# Transconductance lost between gate and source

We calculated the transconductance $g_m$ of an AlGaN/GaN transistor with a lumped model at gate voltage −0.5 V. Its ceiling is $C_b v_s = 434$ mS/mm, where $C_b$ is the barrier capacitance per area and $v_s$ the saturation velocity. Figure 1 adds the causes of the shortfall one at a time.

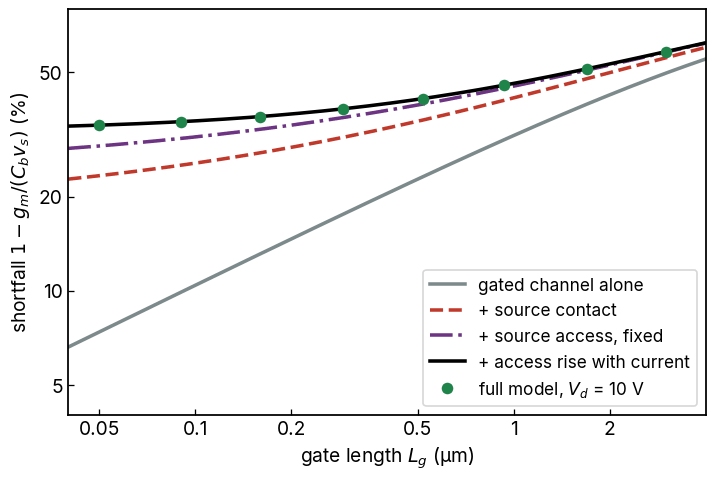

**Figure 1.** Shortfall of $g_m$ below $C_b v_s$ against gate length $L_g$; both axes logarithmic. Lines: saturated channel, with source-side elements added cumulatively. Points: full model, including the drain side, at drain voltage $V_d = 10$ V. Self-heating, which would lower the current at every point, and channel-length modulation are omitted.

The grey line doubles between 0.05 and 0.2 µm. Fourfold length for twofold loss means a shortfall proportional to $\sqrt{L_g}$, which would vanish for ever shorter gates.

The red line flattens instead. Current through the contact resistance $R = 0.5$ Ω mm raises the source potential and cancels part of the gate signal, so a channel transconductance $g$ becomes $g/(1+gR)$. Even a channel at the ceiling has $gR = 0.217$ and loses $0.217/1.217 \approx 18\,\%$. The ungated source access region adds a further series resistance, lifting the curve to purple.

From left to right, the steps added by these two constant resistances shrink about threefold. The step from purple to black shrinks over thirtyfold, from 5.1 to 0.15 percentage points, so the resistance behind it must itself be larger at short gates, where more current flows. Electrons in the access region also approach $v_s$, which limits the current there to 3.10 A/mm. At $L_g = 0.05$ µm the device carries 61 % of this limit. The access resistance, voltage over current, has then risen by only a factor $(1-0.61^2)^{-1/2} \approx 1.3$, but $g_m$ responds to the slope of voltage against current, which has risen by $(1-0.61^2)^{-3/2} \approx 2.0$. Shortening the gate thus raises the current and, with it, the source-side penalty.

The points follow the black line: with the channel saturated, the drain side leaves $g_m$ unchanged.

Cost: the calculation behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
